# Why does a $\cos^n\theta$ evaporation source give a thickness profile with exponent $(n+3)/2$?

I am evaporating germanium with an electron beam at low power onto a stationary wafer that faces the source. I want to model the source as a small emitter with a $\cos^n\theta$ lobe and $n$ near 1. For a plane at height $h$ and a total emission rate $N$, the formulas I have are

$$\frac{t(r)}{t(0)}=\left(1+\frac{r^2}{h^2}\right)^{-(n+3)/2},\qquad F(0)=\frac{(n+1)N}{2\pi h^2},$$

where $t$ is the thickness at distance $r$ from the axis and $F(0)$ is the flux on the axis.

I expected the thickness to follow the lobe, so where do the three extra powers of the cosine come from? Why does the prefactor contain $n+1$? How small does a "small" source have to be? And how do I get from the mass lost by the crucible to a thickness on the wafer?

---

## Answer

The factor $(n+1)/2\pi$ normalises the lobe over the half space above the source. Two of the extra cosines come from the inverse-square law, because points of the plane away from the axis are farther from the source. The third comes from the oblique arrival of the atoms at those points. Sections 1 to 5 derive this, section 6 draws the consequences for a wafer, section 7 bounds the error caused by the size of the source, and section 8 works through a germanium run.

### 1. Conventions and premises

Put the source at the origin, with its axis along $z$, and let the receiving plane be $z=h$. A point of that plane at distance $r$ from the axis lies at distance $s=\sqrt{h^2+r^2}$ from the source. Its polar angle $\theta$, measured from the axis, satisfies

$$r=h\tan\theta,\qquad \cos\theta=\frac hs=\left(1+\frac{r^2}{h^2}\right)^{-1/2}.\tag{1}$$

Three rates enter, defined as follows:

- The **emission rate** $N$ is the number of atoms leaving the source per unit time, summed over all directions.
- The **intensity** $I(\theta)$ is the number leaving per unit time and per unit solid angle.
- The **flux** $F$ is the number arriving per unit time and per unit area of the receiving surface.

The premises are these.

1. **Point source.** All atoms start from the origin, at a constant rate $N$. Section 7 replaces the point by an emitting area.
2. **Lobe.** The intensity is independent of azimuth and equals $I_0\cos^n\theta$ for $0\le\theta<\pi/2$, with a constant $n\ge0$ that need not be an integer. Nothing is emitted into $z<0$.
3. **Free flight.** Atoms travel in straight lines. They are not scattered, deflected or intercepted between the source and the plane.
4. **Receiver.** The plane is stationary and normal to the source axis. The height $h$ is held fixed while the film grows.
5. **Condensation.** An arriving atom sticks with a probability $\sigma>0$ that is the same for every position and angle of incidence. An atom that sticks stays where it lands, and one that does not stick does not return. The film has a uniform number of atoms per unit volume, $\nu$, and its thickness is measured along $z$.

By the convention of premise 2, $n$ is the exponent of the intensity of the source as a whole. Any foreshortening of the emitting surface is already contained in it.

### 2. Normalising the lobe

The directions between $\theta$ and $\theta+d\theta$ fill the solid angle $d\Omega=2\pi\sin\theta\,d\theta$. Every emitted atom goes into some direction of the upper half space, so

$$N=\int I\,d\Omega=2\pi I_0\int_0^{\pi/2}\cos^n\theta\,\sin\theta\,d\theta .$$

Substitute $\mu=\cos\theta$, so that $d\mu=-\sin\theta\,d\theta$. The limits become 1 and 0, and the minus sign reverses them:

$$N=2\pi I_0\int_0^1\mu^n\,d\mu=\frac{2\pi I_0}{n+1}.$$

Solving for $I_0$ gives

$$I(\theta)=\frac{(n+1)N}{2\pi}\cos^n\theta.\tag{2}$$

The lobe therefore has an effective solid angle $N/I_0=2\pi/(n+1)$. For $n=0$ this is the whole half space, $2\pi$, and for $n=1$ it is $\pi$. At fixed $N$, a larger $n$ puts the same atoms into a smaller effective solid angle, and the intensity on the axis rises in proportion to $n+1$.

The value $n=1$ follows from a kinetic premise. Suppose that atoms leave a flat patch of area $A_s$, normal to $z$, with the outward half of an isotropic velocity distribution. Let $f(v)\,d^3v$ be the number per unit volume in the velocity element $d^3v$; a Maxwell distribution is one such $f$. The atoms of a given velocity that cross the patch in a time $dt$ fill an oblique cylinder of volume $A_s\,v\cos\theta\,dt$. With $d^3v=v^2\,dv\,d\Omega$, the sum over all speeds gives

$$I(\theta)=A_s\cos\theta\int_0^\infty v^3f(v)\,dv .$$

The integral does not depend on direction, so such a patch has $n=1$ whatever the distribution of speeds. This is the cosine law of emission. In what follows $n$ is kept general, as a parameter of premise 2.

### 3. The solid angle of an element of the plane

By premise 3, the atoms emitted into a narrow cone $d\Omega$ remain inside that cone. In a steady state they cross each section of it at the same rate $I\,d\Omega$, whatever their speeds. If the cone cuts an area $dA$ out of the receiving surface, then $F\,dA=I\,d\Omega$, or

$$F=I\,\frac{d\Omega}{dA}.\tag{3}$$

What remains is the geometrical factor $d\Omega/dA$, which can be found in two independent ways.

**By projection.** Let $\psi$ be the angle between the ray and the normal of the receiving element. The element presents the area $dA\cos\psi$ perpendicular to the ray. A solid angle is such a perpendicular area divided by the square of its distance, so

$$d\Omega=\frac{\cos\psi}{s^2}\,dA.\tag{4}$$

By premise 4 the normal is parallel to the source axis, so $\psi=\theta$. By (1), $s=h/\cos\theta$. Hence

$$\frac{d\Omega}{dA}=\frac{\cos^3\theta}{h^2}.\tag{5}$$

**By rings.** The directions between $\theta$ and $\theta+d\theta$ strike the plane in a ring of radius $r=h\tan\theta$ and width $dr=h\,d\theta/\cos^2\theta$. The area of the ring is

$$dA=2\pi r\,dr=2\pi h^2\,\frac{\sin\theta}{\cos^3\theta}\,d\theta .$$

Dividing $d\Omega=2\pi\sin\theta\,d\theta$ by this area gives (5) again.

### 4. Flux and thickness

Insert (2) and (5) into (3):

$$F=\frac{(n+1)N}{2\pi h^2}\;\underbrace{\cos^n\theta}_{\text{emission}}\;\underbrace{\cos^2\theta}_{\text{distance}}\;\underbrace{\cos\theta}_{\text{incidence}} .$$

Equation (1) turns the angle into a position on the plane:

$$\boxed{F(r)=F_0\left(1+\frac{r^2}{h^2}\right)^{-(n+3)/2},\qquad F_0=F(0)=\frac{(n+1)N}{2\pi h^2}.}\tag{6}$$

In a deposition time $\tau$, an area $dA$ retains $\sigma F\tau\,dA$ atoms. By premise 5 they occupy the volume $t\,dA$ at number density $\nu$, so $\nu\,t\,dA=\sigma F\tau\,dA$ and

$$t(r)=\frac{\sigma\tau}{\nu}\,F(r).\tag{7}$$

The factor $\sigma\tau/\nu$ is the same at every point and cancels in the ratio:

$$\boxed{\frac{t(r)}{t(0)}=\left(1+\frac{r^2}{h^2}\right)^{-(n+3)/2}.}\tag{8}$$

Equations (6) and (8) hold for every $r$ under premises 1 to 5; no small-angle expansion has been made. For $n=1$ they become

$$F_0=\frac{N}{\pi h^2},\qquad \frac{t(r)}{t(0)}=\cos^4\theta=\frac{h^4}{(h^2+r^2)^2}.$$

To connect the thickness with a weighing, let the charge lose a mass $\Delta M$ during the run, all of it by emission of atoms of mean mass $m$. Then $N\tau=\Delta M/m$, and (6) and (7) give

$$t(0)=\frac{(n+1)\,\sigma\,\Delta M}{2\pi h^2\,\nu\,m}.\tag{9}$$

The three extra powers belong to the plane, as (3) and (4) show when they are applied to other receivers. On a sphere centred on the source, $s$ is constant and $\psi=0$, so the flux varies as $\cos^n\theta$. On that surface the thickness follows the lobe, as you expected.

On a sphere of diameter $h$ that passes through the source and has its centre on the axis, the chord to a point at angle $\theta$ has length $s=h\cos\theta$. The source, the centre and that point form an isosceles triangle, so $\psi=\theta$. The flux is then $I_0\cos^{n-1}\theta/h^2$, which is uniform for $n=1$.

### 5. Counting the atoms

Let $\eta(R)$ be the fraction of the emitted atoms that arrive within a radius $R$ of the axis. Put $u=r^2/h^2$, so that $2\pi r\,dr=\pi h^2\,du$. Integrating (6),

$$\eta(R)=\frac1N\int_0^R F(r)\,2\pi r\,dr=\frac{n+1}{2}\int_0^{R^2/h^2}(1+u)^{-(n+3)/2}\,du .$$

The integrand has the antiderivative $-\frac{2}{n+1}(1+u)^{-(n+1)/2}$, so

$$\eta(R)=1-\left(1+\frac{R^2}{h^2}\right)^{-(n+1)/2}.\tag{10}$$

As $R\to\infty$, $\eta\to1$: the infinite plane receives all the emitted atoms, as free flight requires.

The same fraction can be counted at the source. The disc of radius $R$ subtends a cone of half-angle $\theta_R$, with $\tan\theta_R=R/h$. Integrating (2) over that cone gives

$$(n+1)\int_{\cos\theta_R}^1\mu^n\,d\mu=1-\cos^{n+1}\theta_R ,$$

which equals (10) by (1). The count at the source and the count on the plane agree for every $R$, which checks both the prefactor and the exponent of (6).

### 6. Consequences for a wafer

**Width of the profile.** The ratio (8) depends on position through $r/h$. Doubling $h$ therefore doubles the width of the deposit and, by (6), divides its central thickness by four. Near the axis the binomial series gives a parabola,

$$\frac{t(r)}{t(0)}=1-\frac{n+3}{2}\,\frac{r^2}{h^2}+O\!\left(\frac{r^4}{h^4}\right).$$

Setting (8) equal to $1/2$ gives the radius at which the thickness has halved:

$$r_{1/2}=h\sqrt{2^{2/(n+3)}-1}.\tag{11}$$

**Height needed for a given uniformity.** Take a wafer of radius $R$ centred on the axis, and call its edge-to-centre ratio $q=t(R)/t(0)$. Since (8) decreases with $r$, the film is thickest at the centre and thinnest at the edge. Solving (8) for the geometry gives

$$1+\frac{R^2}{h^2}=q^{-2/(n+3)},\qquad h=\frac{R}{\sqrt{q^{-2/(n+3)}-1}}.\tag{12}$$

A greater height gives a ratio closer to 1, so (12) is the least height that meets a prescribed $q$.

**Material needed for that uniformity.** Substituting the first form of (12) into (10) eliminates both $R$ and $h$:

$$\eta=1-q^{(n+1)/(n+3)}.\tag{13}$$

Write $\delta=1-q$ for the fractional drop at the edge, and $k=(n+1)/(n+3)$, which lies between 0 and 1. Because $0<q<1$, we have $q^k>q$. Because $q^k$ is concave in $q$, it lies below its tangent at $q=1$, so $q^k\le1-k\delta$. Together these give

$$\frac{n+1}{n+3}\,\delta\le\eta<\delta .$$

In this geometry the fraction of the evaporant that reaches the wafer is smaller than the fractional drop at its edge, for every $n$ and every wafer size.

**Mean thickness.** The wafer retains $\sigma N\tau\eta$ atoms on an area $\pi R^2$. Its mean thickness is therefore $\bar t=\sigma N\tau\eta/(\pi R^2\nu)$, and division by $t(0)$ gives

$$\frac{\bar t}{t(0)}=\frac{2h^2\,\eta}{(n+1)R^2}.\tag{14}$$

For $n=1$, (10) reduces to $\eta=R^2/(h^2+R^2)$. Then $\bar t/t(0)=h^2/(h^2+R^2)=\sqrt q$, so the mean is the geometric mean of the centre and edge thicknesses.

**Reading $n$ from a profile.** By (8), a plot of $\ln t$ against $\ln(1+r^2/h^2)$ is a straight line of slope $-(n+3)/2$. A single ratio $q_r=t(r)/t(0)$, taken at a known $r>0$ and $h$, gives

$$n=-\frac{2\ln q_r}{\ln(1+r^2/h^2)}-3 .$$

Differentiating with respect to $q_r$ shows that, to first order, an error $\Delta q_r$ produces an error

$$|\Delta n|=\frac{2}{\ln(1+r^2/h^2)}\,\frac{|\Delta q_r|}{q_r}.\tag{15}$$

For a fixed relative error in the ratio, a point farther from the axis thus determines $n$ more closely.

### 7. How small is "small"?

Replace premise 1 by a flat emitting area in the plane $z=0$. Let $w(\boldsymbol\rho)\,d^2\rho$ be the fraction of $N$ that leaves the element at position $\boldsymbol\rho$, and let every element emit with the same $\cos^n\theta$ lobe about the $z$ direction. Choose the origin at the centroid of the emission, so that $\langle\boldsymbol\rho\rangle=0$, where the brackets denote an average with weight $w$.

The atoms fly independently, so the contributions add. Each element contributes the profile (6) shifted by $\boldsymbol\rho$:

$$F_{\rm ext}(\mathbf r)=\int w(\boldsymbol\rho)\,F(|\mathbf r-\boldsymbol\rho|)\,d^2\rho .\tag{16}$$

Taylor's theorem with the Lagrange remainder gives

$$F(|\mathbf r-\boldsymbol\rho|)=F(r)-\boldsymbol\rho\cdot\nabla F+\tfrac12\,\boldsymbol\rho^{\mathsf T}\mathsf H\,\boldsymbol\rho ,$$

where $\mathsf H$ is the matrix of second derivatives of $F$ at some point between $\mathbf r$ and $\mathbf r-\boldsymbol\rho$. The linear term averages to zero because the origin is the centroid. To bound the remainder we need the eigenvalues of $\mathsf H$.

For a function of the radius alone, these eigenvalues are $F'/r$ in the tangential direction and $F''$ in the radial direction. With $p=(n+3)/2$ and $u=r^2/h^2$, differentiation of (6) gives

$$\frac{F'}{r}=-\frac{2pF_0}{h^2}\,(1+u)^{-p-1},\qquad F''=\frac{2pF_0}{h^2}\,g(u),$$

where

$$g(u)=\frac{(2p+1)u-1}{(1+u)^{p+2}},\qquad \frac{dg}{du}=\frac{(p+1)\,[3-(2p+1)u]}{(1+u)^{p+3}} .$$

The tangential eigenvalue has magnitude at most $2pF_0/h^2$, since $1+u\ge1$. The function $g$ starts at $g(0)=-1$, rises to a maximum at $u_*=3/(2p+1)$, and then falls towards zero through positive values. Its maximum is $2/(1+u_*)^{p+2}$. Bernoulli's inequality gives

$$(1+u_*)^{p+2}\ge1+\frac{3(p+2)}{2p+1}>\frac52 ,$$

so the maximum is below $4/5$, and $|g|\le1$ for all $u\ge0$. Both eigenvalues are therefore bounded in magnitude by $2pF_0/h^2$ over the whole plane.

The remainder is then at most $pF_0\rho^2/h^2$ in magnitude. Averaging it over the source gives, at every point of the plane,

$$|F_{\rm ext}(\mathbf r)-F(r)|\le\varepsilon F_0,\qquad \varepsilon=\frac{n+3}{2}\,\frac{\langle\rho^2\rangle}{h^2}.\tag{17}$$

A source is small when $\varepsilon$ is below the error you will accept, measured as a fraction of the central flux.

The bound carries over to the normalised profile. Write $F_{\rm ext}(\mathbf r)/F_0=q_r+e_r$ and $F_{\rm ext}(0)/F_0=1+e_0$, where $q_r\le1$ is the point-source ratio (8) and both $|e_r|$ and $|e_0|$ are at most $\varepsilon$. For $\varepsilon<1$,

$$\left|\frac{F_{\rm ext}(\mathbf r)}{F_{\rm ext}(0)}-q_r\right|=\frac{|e_r-q_re_0|}{1+e_0}\le\frac{2\varepsilon}{1-\varepsilon}.\tag{18}$$

For a uniformly emitting disc of radius $a$, $w=1/\pi a^2$ and $\langle\rho^2\rangle=a^2/2$, so

$$\varepsilon=\frac{(n+3)\,a^2}{4h^2}.\tag{19}$$

On the axis of such a disc, (16) is the integral already done in (10). Expanding the result in $a^2/h^2$ gives

$$F_{\rm ext}(0)=\frac{N\,\eta(a)}{\pi a^2}=F_0\left[1-\frac{(n+3)\,a^2}{4h^2}+O\!\left(\frac{a^4}{h^4}\right)\right].$$

The leading correction equals $-\varepsilon F_0$, so the coefficient in (17) cannot be lowered.

### 8. Numerical illustration: germanium at low power

Take a wafer of radius $R$ = 5 cm, centred at a height $h$ = 30 cm above the source. Let the germanium charge lose $\Delta M$ = 0.12 g in $\tau$ = 1000 s, and take the atomic mass as $m$ = 72.63 amu.

The following are assumed parameters of a model source and film: a lobe exponent $n$ = 1, a second exponent $n$ = 1.2 for comparison, a sticking probability $\sigma$ = 1, a film number density $\nu$ = 4 × 10²² cm⁻³, and a uniformly emitting spot of radius $a$ = 5 mm. The results that rest on them are those of the model.

**Rate and central thickness.** The emission rate is $N=\Delta M/(m\tau)$ = 9.95 × 10¹⁷ atoms per second. For $n=1$, equation (6) gives a flux on the axis of 3.52 × 10¹⁴ atoms per cm² per second. By (7) the centre grows at 0.0880 nm/s, and it reaches $t(0)$ = 88.0 nm at the end of the run, as (9) also gives.

**Profile.** The table evaluates (8). Its first three rows lie on the wafer, and the others lie in the same plane beyond the edge.

| $r$ (cm) | $\theta$ (degrees) | $t$ (nm), $n=1$ | $t/t(0)$, $n=1$ | $t/t(0)$, $n$ = 1.2 |
|---|---|---|---|---|
| 0 | 0 | 88.0 | 1 | 1 |
| 2.5 | 4.8 | 86.8 | 0.9863 | 0.9856 |
| 5 | 9.5 | 83.3 | 0.9467 | 0.9441 |
| 10 | 18.4 | 71.3 | 0.8100 | 0.8015 |
| 15 | 26.6 | 56.3 | 0.6400 | 0.6259 |
| 30 | 45.0 | 22.0 | 0.2500 | 0.2333 |

For $n=1$ the edge of the wafer is thinner than the centre by 5.33 %, and (14) gives a mean thickness of 85.6 nm. By (10) the wafer intercepts 2.70 % of the evaporated germanium. By (11) the thickness halves at $r_{1/2}$ = 19.3 cm.

The distance $r$ from the axis runs well past the wafer edge in the plot, which builds up the $n=1$ profile one factor at a time at $h$ = 30 cm. The lobe alone, $\cos\theta$, falls slowly; the inverse-square law steepens it to $\cos^3\theta$, and oblique arrival to the thickness ratio $\cos^4\theta$. The profile (8) for $n$ = 1.2 lies only slightly lower, so for $n$ near 1 most of the fall comes from the geometry of the plane.

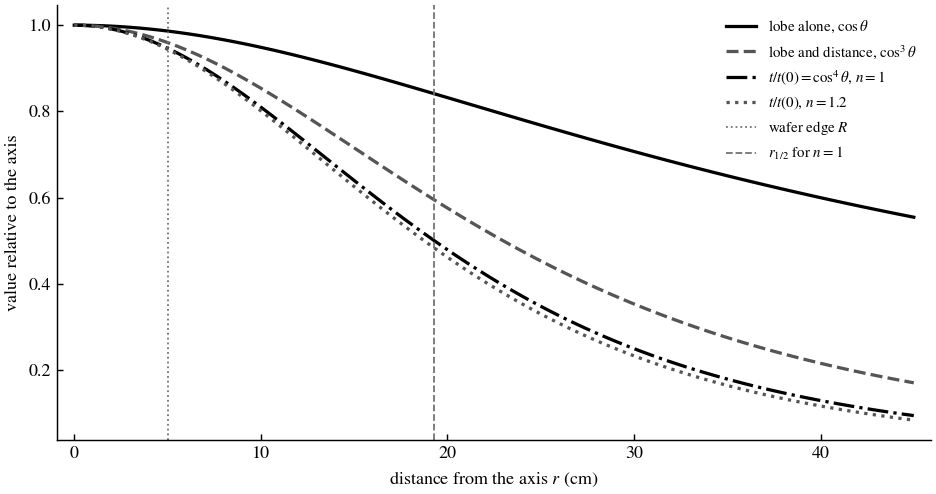

**Size of the spot.** Equation (19) gives $\varepsilon$ = 2.78 × 10⁻⁴ for $n=1$. By (18), the finite spot changes each ratio in the $n=1$ column by at most 5.56 × 10⁻⁴, which is less than a fiftieth of the fractional drop across the wafer.

**Sensitivity to the exponent.** Raising $n$ from 1 to 1.2 at the same mass loss raises the central thickness to 96.8 nm, an increase of 10 %. The drop at the edge changes from 5.33 % to 5.59 %.

Suppose that a thickness ratio is read with a relative error of 0.5 %. At the wafer edge, (15) gives $|\Delta n|$ = 0.36, which exceeds the difference between the two exponents. A sample placed in the same plane at $r$ = 15 cm gives $|\Delta n|$ = 0.045, which is smaller than that difference.

**A more uniform film.** For $n=1$, an edge-to-centre ratio of at least 0.98 on the same wafer requires, by (12), a height of at least 49.6 cm. At that height and the same emission rate, the centre grows at 0.0322 nm/s, and by (13) the wafer intercepts 1.01 % of the evaporated germanium.